# The spin quantum Hall transition as percolation: how a disordered $d+id$ layer responds

**Question.** A model two-dimensional $d+id$ superconductor with nonmagnetic impurities of density $n$ loses its spin Hall plateau at $n_c$. How does it respond to a change of $n$, energy, Zeeman field or sample length?

## Comments on the mapping

**What the network assumes.** Quasiparticles do not interact, spin rotation symmetry holds, and time reversal is broken (class C). The doublet $(\psi_\uparrow,\psi_\downarrow^\dagger)$ travels along directed links of a square lattice. Both components carry spin $\hbar/2$, so the conductance unit is $G_0=(\hbar/2)^2/h$.

Each link applies an independent Haar-random SU(2) matrix. Each node is a rotation matrix, turning the doublet right with amplitude $c=\cos\theta$ or left with amplitude $\pm s=\pm\sin\theta$. One step is a unitary $\mathcal U$, whose eigenphase $\epsilon$ is proportional to the energy $E$. With $p=s^2$, we assume

$$\delta\equiv p-\tfrac12=\kappa\,(1-n/n_c),$$

where the assumed constant $\kappa>0$ cancels from the ratios below.

**What the average leaves.** An SU(2) matrix $V$ has eigenvalues $e^{\pm i\phi}$, with weight $(2/\pi)\sin^2\phi$ on $0<\phi<\pi$. Hence $\overline{\mathrm{Tr}\,V^k}$ is $-1$ for $k=2$ and zero for other $k\ge1$. On link $e$ of an isolated loop of $N$ links, the Green function $G=(1-z\mathcal U)^{-1}$, $|z|<1$, therefore obeys $\overline{\mathrm{Tr}\,G_{ee}}=2-z^{2N}$.

**Where the interference goes.** Attach links 1 and 2 to a single node, with $c$ returning each to itself. The $z^2$ coefficient of $\overline{\mathrm{Tr}\,G_{11}}$ is $-c^2$. At order $z^4$, the closed path through links $(1,2,1,2)$ contributes $-s^4$. Paths $(1,1,2,2)$ and $(1,2,2,1)$ each contribute $-c^2s^2/2$, because $\overline{V^2}=-\tfrac12$ times the identity. The rest average to zero, leaving $-s^2$. Up to sign, these coefficients are classical loop probabilities.

The Gruzberg–Ludwig–Read theorem, in the form of Beamond, Cardy and Chalker, extends this to the network. Fix each node independently as left-turning with probability $p$, otherwise right-turning. Then

$$\overline{\mathrm{Tr}\,G_{ee}}=2-\sum_N P(N)z^{2N},\qquad \bar g=2\bar K .$$

Here $P(N)$ is the probability that $e$ lies on a loop of $N$ links, $g$ is the zero-energy spin conductance in units of $G_0$, and $K$ counts trails from source to drain.

**Why this is percolation.** At $p=0$ the trails circle the clockwise plaquettes. Take these as sites; a left-turning node bonds two of them. The trails are then hulls of bond percolation, with threshold $p=1/2$.

We take percolation scaling as given: the correlation length is $\xi\propto|\delta|^{-4/3}$, and a hull of radius $R\ll\xi$ has $N\propto R^{7/4}$ links. Crossing trails die out beyond $\xi$, so $\xi$ is the localisation length and $\nu=4/3$.

Critical hulls with radii between $R$ and $2R$ have an areal density proportional to $R^{-2}$. They hold a fraction of the links proportional to $R^{-1/4}\propto N^{-1/7}$. Smoothed over neighbouring large $N$,

$$P(N)=AN^{-8/7}f(N/N_\xi),\qquad N_\xi\propto\xi^{7/4}\propto|\delta|^{-7/3},$$

with $A$ constant, $f(0)=1$, and $f$ decaying faster than any power.

**From loops to the spectrum.** The Poisson kernel and $\sum_NP(N)=1$ give the density of states per link and component:

$$\rho(\epsilon)=\frac{\mathrm{Re}\,\overline{\mathrm{Tr}\,G_{ee}}-1}{2\pi}\bigg|_{z\to e^{-i\epsilon}}=\frac1\pi\sum_NP(N)\sin^2N\epsilon .$$

For $\delta=0$ and $0<\epsilon\ll1$ the sum becomes an integral:

$$\rho=\frac{A}{\pi}\,\epsilon^{1/7}\int_0^\infty x^{-8/7}\sin^2x\,dx=\frac{7A}{2\pi}\,\Gamma(6/7)\cos\frac{\pi}{14}\,(2\epsilon)^{1/7}.$$

The contributing loops have $N\sim1/\epsilon$, hence radius $\xi_E\propto E^{-4/7}$. For $\delta\ne0$, expanding the sine in the window $\epsilon\ll1/N_\xi$ gives instead

$$\rho\propto\epsilon^2N_\xi^{13/7}\propto E^2|\delta|^{-13/3}.$$

## Five changes

These predictions are the model's, with $\xi$, $\xi_E$ and the sample dimensions much longer than a link. Changes 1–4 assume a sample much larger than $\xi$ or, at $n_c$, than $\xi_E$ at the energy or Zeeman shift considered.

**1. Add impurities below $n_c$.** The hulls grow, so states should spread and the low-energy $\rho$ should rise. Raising $n/n_c$ from 0.96 to 0.98 multiplies $\delta$ by 0.50. Then $\xi$ grows by a factor of 2.52, the quadratic window shrinks to 0.198 of its width, and $\rho$ inside it grows by a factor of 20.2.

Adding impurities moves the cutoff $N_\xi$ in the loop sum for $\rho$, plotted here as an integral for $n/n_c$ = 0.96, 0.98 and 1, with the illustrative choice $f(x)=e^{-x}$ and with $N_1$ the value of $N_\xi$ at 0.96. Well below $\epsilon=1/N_\xi$ the two off-critical curves rise as $\epsilon^2$, a factor of 20.2 apart. Above it they bend over and slowly approach the critical $\epsilon^{1/7}$ law from below; the shape of the bend depends on $f$, but the two exponents do not.

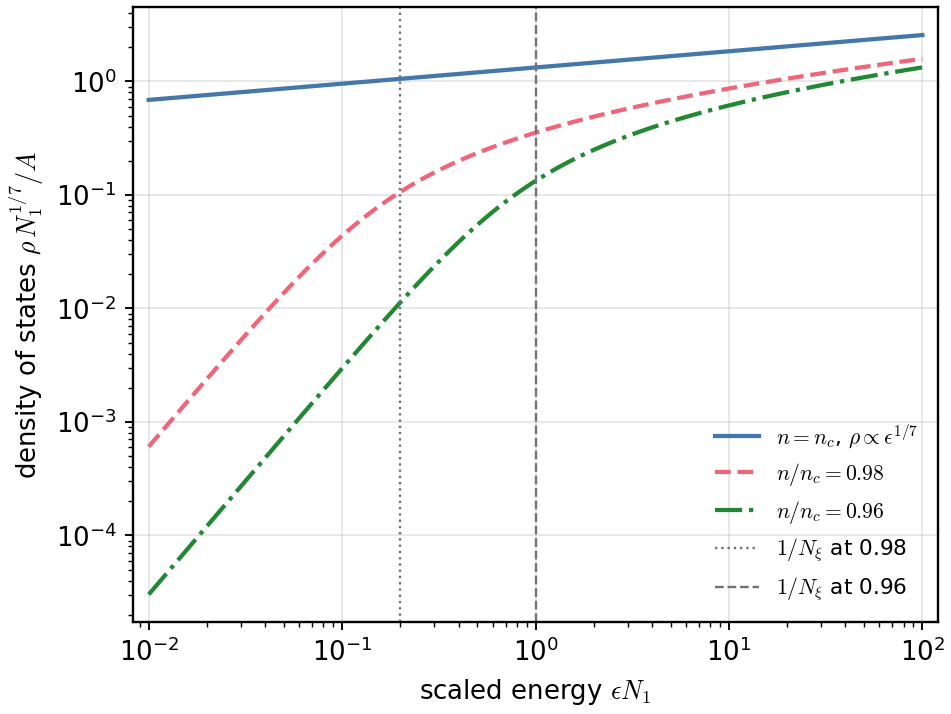

**2. Cross $n_c$.** The exchange $p\to1-p$ swaps left and right and preserves bulk loop statistics. Going from $n/n_c$ = 0.98 to 1.02 reverses $\delta$, so $\xi$ and $\rho$ end where they began.

The edge does respond. In a sample of whole clockwise plaquettes, much larger than $\xi$, the spanning cluster's outer hull follows the rim for $p>1/2$; for $p<1/2$ there is no such trail. This chiral trail carries two channels. The spin Hall conductance, counted positive in the chiral phase, drops from $2G_0=\hbar/4\pi$ to zero.

**3. Lower the energy at $n_c$.** Reaching $N\epsilon\sim1$ now takes longer, rarer loops, so $\xi_E$ should rise and $\rho$ fall. Multiplying $E$ by 0.5 multiplies $\xi_E$ by 1.49 and $\rho$ by 0.906.

**4. Raise a Zeeman field $B$.** Assume zero temperature, unchanged pairing and no orbital coupling. Both doublet components shift by the same energy $E_Z\propto B$, so the spin magnetisation is $M\propto\int_0^{E_Z}\rho\,dE$. Since $\rho$ rises with $E$, $M$ should grow faster than $B$. At $n_c$, $M\propto B^{8/7}$, and multiplying $B$ by 2 multiplies $M$ by 2.21. Inside the quadratic window, $M\propto B^3$ and the factor is 8.

**5. Lengthen the sample at $n_c$.** Fewer clusters connect the contacts, so $\bar g$ should fall. For a cylinder of circumference $W$ and length $L\ll W$, Cardy's percolation result gives $(\sqrt3/4)\,W/L$ spanning clusters on average. Each is bordered by one trail in each direction and adds one to $K$. Thus

$$\bar g=\frac{\sqrt3}{2}\frac WL,\qquad \sigma_{xx}=\frac{\sqrt3}{2}\,G_0 .$$

Doubling $L$ from $W/L$ = 20 lowers $\bar g$ from 17.3 to 8.66. Doubling $W$ as well restores it, and the conductivity stays at 0.866 $G_0$ throughout.